Light velocity between plates and in a photon bath: an inverse problem

1. Model and conventions

Take ħ = c = k_B = 1 and Heaviside–Lorentz fields. Then α = e²/(4π), and the field energy density is (E² + B²)/2. For weak, slowly varying fields, the Lorentz-invariant, parity-even Lagrangian through fourth order is

ℒ = (E² − B²)/2 + ℒ₄,   ℒ₄ = c₁(E² − B²)² + c₂(E·B)².   (1)

The coefficients are assumed to come from one loop of a single particle species of charge ±e. Its mass m and its spin, 0 or 1/2, are unknown. Define

C = 4c₁ + c₂,   D = c₂ − 4c₁.   (2)

A weak probe wave of frequency ω and wave number k crosses a modified vacuum. Its phase velocity is v = ω/k = 1 + δv.

Premises:
- Results are of first order in c₁ and c₂. Averages ⟨…⟩ are those of the free Maxwell field, symmetrised, with the part of the unbounded vacuum subtracted.
- The frequency, the temperature T and a static field B₀ obey ω ≪ m, T ≪ m and eB₀ ≪ m².
- The plates are ideal conductors at z = 0 and z = L, at zero temperature. The probe has ω ≫ 1/L and is treated as a local plane wave, at distances from the plates large compared with 1/m.
- The photon bath fills unbounded space, and v refers to its rest frame.

In SI units c₁, c₂, C and D are inverse energy densities, quoted in Pa⁻¹. Energy densities are restored by 1/L⁴ → ħc/L⁴, T⁴ → (k_B T)⁴/(ħc)³, m⁴ → (mc²)⁴/(ħc)³ and B₀² → B₀²/μ₀.

2. Data and task

The values below are made for the exercise and rounded, as a numerical calculation of the three arrangements would deliver them. Errors are standard errors, independent and Gaussian. They are propagated to first order.

(a) Plates with gap L = 10.00 ± 0.05 nm. The probe travels at the angle θ to the normal. Each shift has the error σ = 2 × 10⁻²⁶.

θ      δv
0°     1.62 × 10⁻²⁴
30°    1.19 × 10⁻²⁴
45°    8.2 × 10⁻²⁵
60°    3.9 × 10⁻²⁵

(b) The same plates with a static field B₀ = 1.000 ± 0.005 T parallel to them. The probe travels along the normal, with its electric field perpendicular (⊥) or parallel (∥) to B₀. The splitting is Δv = v⊥ − v∥ = 3.94 × 10⁻²⁴, with error 6 × 10⁻²⁶.

(c) Blackbody radiation of unknown temperature, without plates. The velocity shift is δv_T = −5.74 × 10⁻³⁰, with error 6 × 10⁻³². The pressure exceeds that of free photons at the same temperature by δP = 1.37 × 10⁻³⁰ Pa, with error 2 × 10⁻³² Pa.

Task: find c₁, c₂, the bath temperature, the spin and the mass. Give their errors, and test whether one model describes all three sets.

3. A probe in a background field

Let n be the direction of travel, ε the unit polarisation vector and η = n × ε. The probe adds fε to the background E and fη to the background B, with f ∝ cos(k n·r − ωt). Since ε and η are orthonormal, the terms in f² drop out of both invariants:

E² − B² → E² − B² + 2f(E·ε − B·η),
E·B → E·B + f(E·η + B·ε).

With Q = E − n(n·E) + n × B, the two brackets are Q·ε and Q·η. The part of ℒ₄ quadratic in the probe is therefore

f²[4c₁(Q·ε)² + c₂(Q·η)²].

To first order, the Legendre transformation changes the Hamiltonian density by −ℒ₄ at fixed canonical variables. The unperturbed probe has the energy density f², and at fixed photon number its energy is proportional to ω. The mean energy change is a quadratic form in ε, whose principal axes are the eigenpolarisations. For an eigenpolarisation at fixed k, the shift δv = δω/ω is the ratio of the mean energy change to the mean energy:

δv = −4c₁⟨(Q·ε)²⟩ − c₂⟨(Q·η)²⟩.   (3)

The orthogonal polarisation has ε → η and η → −ε. The mean of the two shifts is −(C/2)⟨Q²⟩, where

Q² = E² + B² − (n·E)² − (n·B)² − 2n·(E × B).

Averaging over directions replaces n_i n_j by δ_ij/3 and removes the last term. This turns ⟨Q²⟩ into 4ρ/3, with the background energy density ρ = ⟨E² + B²⟩/2. The shift averaged over polarisation and direction is

δv_av = −(2/3)Cρ.   (4)

4. Ideal plates

In unbounded space the equal-time correlator of two points separated by r is

⟨E_i E_j⟩₀ = ⟨B_i B_j⟩₀ = (∂_i∂_j − δ_ij∇²) 1/(4π²r²) = (2r_i r_j − δ_ij r²)/(π²r⁶).

For a separation along z, the xx and yy components are −1/(π²r⁴), and the zz component is +1/(π²r⁴). The boundary conditions are met by summing over images. The direct term is the part that is subtracted.

An even number of reflections puts an image at the distance 2|l|L, with integer l ≠ 0, and leaves the field components unchanged. An odd number puts one at 2|z − lL|, with any integer l, and reverses E_x, E_y and B_z. The two sums are

u = Σ_(l≠0) 1/[π²(2lL)⁴] = π²/(720L⁴),
g(z) = Σ_l 1/[16π²(z − lL)⁴].

At coincident points they give

⟨E_i E_j⟩ = (g − u)δ_ij + 2u δ_iz δ_jz,
⟨B_i B_j⟩ = −(g + u)δ_ij + 2u δ_iz δ_jz.   (5)

The mixed averages ⟨E_i B_j⟩ vanish by time-reversal invariance. The traces of (5) give ρ = −u.

The vectors ε, η, n form an orthonormal triad, so ε_z² + η_z² = 1 − cos²θ. Hence

⟨(Q·ε)²⟩ = ⟨(E·ε)²⟩ + ⟨(B·η)²⟩ = −2u + 2u(ε_z² + η_z²) = −2u cos²θ.

Exchanging ε and η gives the same value for ⟨(Q·η)²⟩. The position-dependent term g has cancelled. Equation (3) becomes

δv = A cos²θ,   A = 2Cu = π²C/(360L⁴).   (6)

This is the Scharnhorst shift. It is independent of z and of the polarisation, and it vanishes along the plates. Its mean over directions is A/3, in agreement with (4) for ρ = −u.

Now add the static field of set (b), at the angle φ to ε. The fluctuations have zero mean, so their cross terms with B₀ vanish. For normal propagation the eigenpolarisations are φ = 0 and φ = 90°, and for these two angles (3) gives

δv = A − B₀²(4c₁ sin²φ + c₂ cos²φ).

The plate term cancels in the difference between φ = 90° and φ = 0:

Δv = DB₀².   (7)

5. Photon bath

Planck's law gives

ρ = (1/π²) ∫₀^∞ ω³ dω/[exp(ω/T) − 1] = π²T⁴/15.

Isotropy and the equality of electric and magnetic energy give ⟨E_i E_j⟩ = ⟨B_i B_j⟩ = δ_ij ρ/3, and the mixed averages vanish. Both averages in (3) equal 2ρ/3. For each direction and polarisation,

δv_T = −(2/3)Cρ.   (8)

The first-order change of the free-energy density is the mean of the perturbation, −⟨ℒ₄⟩. The pressure of the homogeneous bath is minus its free-energy density, so δP = ⟨ℒ₄⟩.

By Wick's theorem the six field components act as independent Gaussian variables of variance ρ/3. The quantity E² − B² has zero mean, and each of its six squares has the variance 2(ρ/3)². Therefore

⟨(E² − B²)²⟩ = 4ρ²/3,   ⟨(E·B)²⟩ = 3(ρ/3)² = ρ²/3,

and

δP = Cρ²/3 = −ρ δv_T/2.   (9)

Equations (6), (8) and (9) contain c₁ and c₂ through the single combination C. Sets (a) and (c) therefore cannot separate the two coefficients, and (7) is needed.

The ratio of (8) to (6) is free of C: δv_T/A = −(2LT)⁴. The two shifts have equal magnitude at T = 1/(2L), which is 1.14 × 10⁵ K for the given gap.

6. Coefficients from the loop

For constant fields the one-loop Lagrangians are those of Heisenberg and Euler (spin 1/2) and of Weisskopf (spin 0):

spin 1/2:   −(1/(8π²)) ∫₀^∞ dτ τ⁻³ exp(−m²τ) ab cot a coth b,
spin 0:   +(1/(16π²)) ∫₀^∞ dτ τ⁻³ exp(−m²τ) ab/(sin a sinh b).

Here a² − b² = e²τ²(E² − B²) and ab = e²τ² E·B. The integrands are expanded in the fields, and renormalisation removes the terms of order zero and two. The fourth-order terms are

ab cot a coth b → −[(a² − b²)² + 7a²b²]/45,
ab/(sin a sinh b) → [7(a² − b²)² + 4a²b²]/360.

With ∫₀^∞ τ exp(−m²τ) dτ = 1/m⁴ and e⁴ = 16π²α², the coefficients in units of α²/m⁴ are:

spin    c₁       c₂       C        D
1/2     2/45     14/45    22/45    2/15
0       7/360    1/90     4/45     −1/15

The ratio κ = D/C is independent of the mass. It is 3/11 for spin 1/2 and −3/4 for spin 0.

For spin 1/2, equations (4), (6), (8) and (9) read

δv_av = −(44/135) α²ρ/m⁴,
A = 11π²α²/[90²(mL)⁴],
δv_T = −44π²α²T⁴/(45²m⁴),
δP = 22π⁴α²T⁸/(15·45²m⁴).   (10)

For spin 0 each of the four is multiplied by 2/11.

7. Inversion: the angular fit

Put x_i = cos²θ_i and minimise χ² = Σ(δv_i − Ax_i)²/σ². The solution is linear in the readings, so their variances add with squared coefficients:

A = Σx_i δv_i/Σx_i²,   σ_A = σ/√(Σx_i²).

Set (a) gives A = 1.61 × 10⁻²⁴, with a relative error of 0.91 %. The minimum is χ² = 2.0 for three degrees of freedom, so the readings are compatible with the cos²θ law.

The gap gives u = 4.33 × 10⁴ Pa. By (6), the plate estimate of C is

C_P = 360L⁴A/π² = 1.86 × 10⁻²⁹ Pa⁻¹.

The gap is common to all four readings. Its error leaves A and χ² unchanged and enters C_P through the fourth power. The relative error s₀ of C_P obeys

s₀² = (σ_A/A)² + (4σ_L/L)²,   (11)

which gives s₀ = 2.2 %.

8. Inversion: plates and bath together

Choose the reference density ρ₀ = 1 Pa. Take as unknowns p = ln(Cρ₀) and q = ln(ρ/ρ₀), and as data

y₀ = ln(C_P ρ₀),   y₁ = ln(−3δv_T/2),   y₂ = ln(3δP/ρ₀).

Equations (6), (8) and (9) then become one straight line:

y_j = p + jq,   j = 0, 1, 2.   (12)

The error s_j of y_j is the relative error of the quantity under the logarithm.

j    y_j    s_j
0    -66.155    0.0220
1    -66.925    0.0105
2    -67.664    0.0146

Define the weights w_j = 1/s_j² and the sums

S₀ = Σw_j,   S₁ = Σj w_j,   S₂ = Σj² w_j,   N = S₀S₂ − S₁².

Minimising χ² = Σw_j(y_j − p − jq)² gives the normal equations

S₀p + S₁q = Σw_j y_j,   S₁p + S₂q = Σj w_j y_j.

Their solution is

p = ΣG_j y_j,   G_j = w_j(S₂ − jS₁)/N,
q = ΣK_j y_j,   K_j = w_j(jS₀ − S₁)/N.   (13)

The three y_j are independent, so

Var p = ΣG_j² s_j² = (S₂²S₀ − 2S₂S₁² + S₁²S₂)/N² = S₂/N.

In the same way Var q = S₀/N and Cov(p, q) = −S₁/N. The relative error of C is s_C = √(Var p). Since T = (15ρ/π²)^(1/4), the relative error of T is √(Var q)/4. The results are

C = 1.83 × 10⁻²⁹ Pa⁻¹, with a relative error of 1.7 %,
ρ = 0.472 Pa, with a relative error of 1.3 %,
T = 4998 ± 16 K.

The correlation coefficient of p and q is −S₁/√(S₀S₂) = −0.88. It is negative because the bath data fix Cρ and Cρ², in which a larger C is offset by a smaller ρ.

Three data and two unknowns leave one test. By (12) the second difference y₀ − 2y₁ + y₂ vanishes for any p and q. Its variance is s₀² + 4s₁² + s₂², and the minimum of χ² is

χ² = (y₀ − 2y₁ + y₂)²/(s₀² + 4s₁² + s₂²) = 0.78.   (14)

The second difference equals ln(C_P/C_T), where

C_T = 3δv_T²/(4δP) = 1.80 × 10⁻²⁹ Pa⁻¹

follows from (8) and (9) on eliminating ρ. As χ² < 1, the two estimates differ by less than one standard error of their difference. One coefficient C describes the speeding up between the plates, the slowing down in the bath and the pressure gain.

The coefficient C that each datum requires is plotted against a trial bath temperature T, with C_P, δv_T and δP held at their central values: the plate estimate is constant, while (8) gives C ∝ T⁻⁴ and (9) gives C ∝ T⁻⁸. Exact data would make the three curves meet in one point. Here they enclose a small triangle, whose size is compatible with the errors by (14) and which contains the fitted solution T = 4998 K, C = 1.83 × 10⁻²⁹ Pa⁻¹.

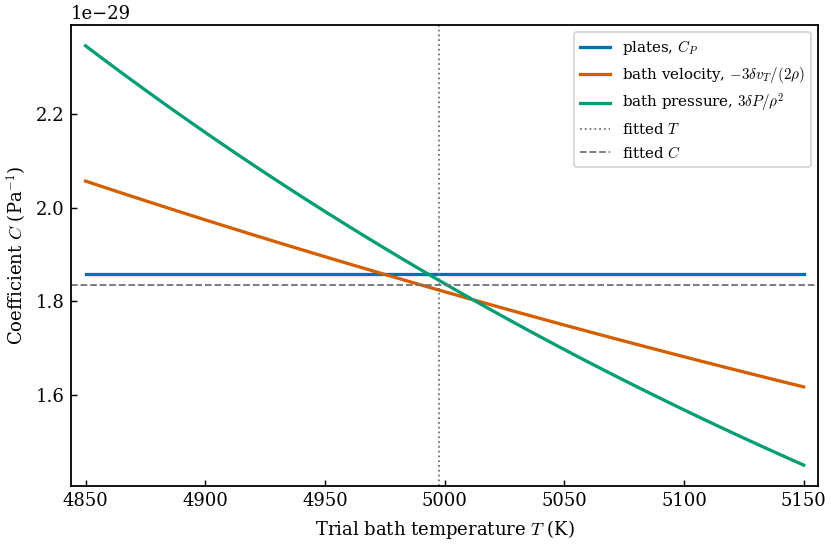

9. Inversion: coefficients, spin and mass

Equation (7) gives D = Δv/B₀², with a relative error s_D that obeys

s_D² = (σ_Δv/Δv)² + (2σ_B/B₀)².

Thus D = 4.95 × 10⁻³⁰ Pa⁻¹ and s_D = 1.8 %. Neither the gap nor the bath data enter D, so its error is independent of that of C.

Inverting (2) gives c₁ = (C − D)/8 and c₂ = (C + D)/2. With the absolute errors σ_C = Cs_C and σ_D = Ds_D,

Var c₁ = (σ_C² + σ_D²)/64,
Var c₂ = (σ_C² + σ_D²)/4,
Cov(c₁, c₂) = (σ_C² − σ_D²)/16.

The coefficients are

c₁ = 1.67 × 10⁻³⁰ Pa⁻¹, with error 4 × 10⁻³² Pa⁻¹,
c₂ = 1.16 × 10⁻²⁹ Pa⁻¹, with error 2 × 10⁻³¹ Pa⁻¹.

Their correlation coefficient is (σ_C² − σ_D²)/(σ_C² + σ_D²) = 0.84.

Spin. The ratio κ = D/C has the relative error √(s_C² + s_D²), so

κ = 0.270 ± 0.007.

This lies within one standard error of 3/11. Spin 0 requires a negative splitting, while Δv is positive by 66 standard errors. Of the two candidates, the data select spin 1/2.

Mass. The table of section 6 gives

m = [22α²/(45C)]^(1/4),   σ_m/m = s_C/4,   (15)

and hence m = 510.7 ± 2.1 keV. The electron mass, 511.0 keV, lies within one standard error of this value.

Two degeneracies follow from section 6. Without set (b), a spin-0 particle of mass (2/11)^(1/4) m = 334 keV gives the same C and fits (a) and (c) equally well. For a charge Ze, both coefficients scale as Z⁴/m⁴, so the data fix m/|Z|. The value (15) rests on the assumed |Z| = 1.

10. Error budget of the mass

Combine m ∝ C^(−1/4) with (13) and C_P ∝ L⁴A. At fixed weights,

d ln m = −G₀ d ln L − (G₀/4) d ln A − (G₁/4) d ln|δv_T| − (G₂/4) d ln δP.   (16)

Each datum contributes the square of its sensitivity times its relative error to (σ_m/m)².

datum    sensitivity    relative error    share of the variance
L        -0.574    0.50 %    48 %
A        -0.144    0.91 %    10 %
δv_T     -0.213    1.05 %    29 %
δP       0.106    1.46 %    14 %

The gap has the largest share. To see what better plate data would give, write out 1/Var p = N/S₂:

1/s_C² = 1/s₀² + 1/(4s₁² + s₂²).   (17)

The two terms are the inverse relative variances of C_P and C_T. More angles reduce σ_A, but by (11) s₀ cannot fall below 4σ_L/L. With the bath data unchanged, σ_A → 0 lowers σ_m/m from 0.42 % to 0.39 %. Taking σ_L → 0 with the four readings unchanged lowers it to 0.21 %.

11. Check of the solution

Inserting the inferred m and T and the stated gap in (10) returns

A = 1.59 × 10⁻²⁴,   δv_T = −5.77 × 10⁻³⁰,   δP = 1.36 × 10⁻³⁰ Pa.

Each lies within one standard error of its datum, with the gap error included for A.

The expansion parameters of section 1 are

1/(mL) = 3.9 × 10⁻⁵,   T/m = 8.4 × 10⁻⁷,   eB₀/m² = 2.3 × 10⁻¹⁰.

All three are far below one, so the inferred parameters satisfy the premises. The shift (6) applies to the phase velocity in the window 1/L ≪ ω ≪ m, that is 19.7 eV ≪ ħω ≪ 511 keV.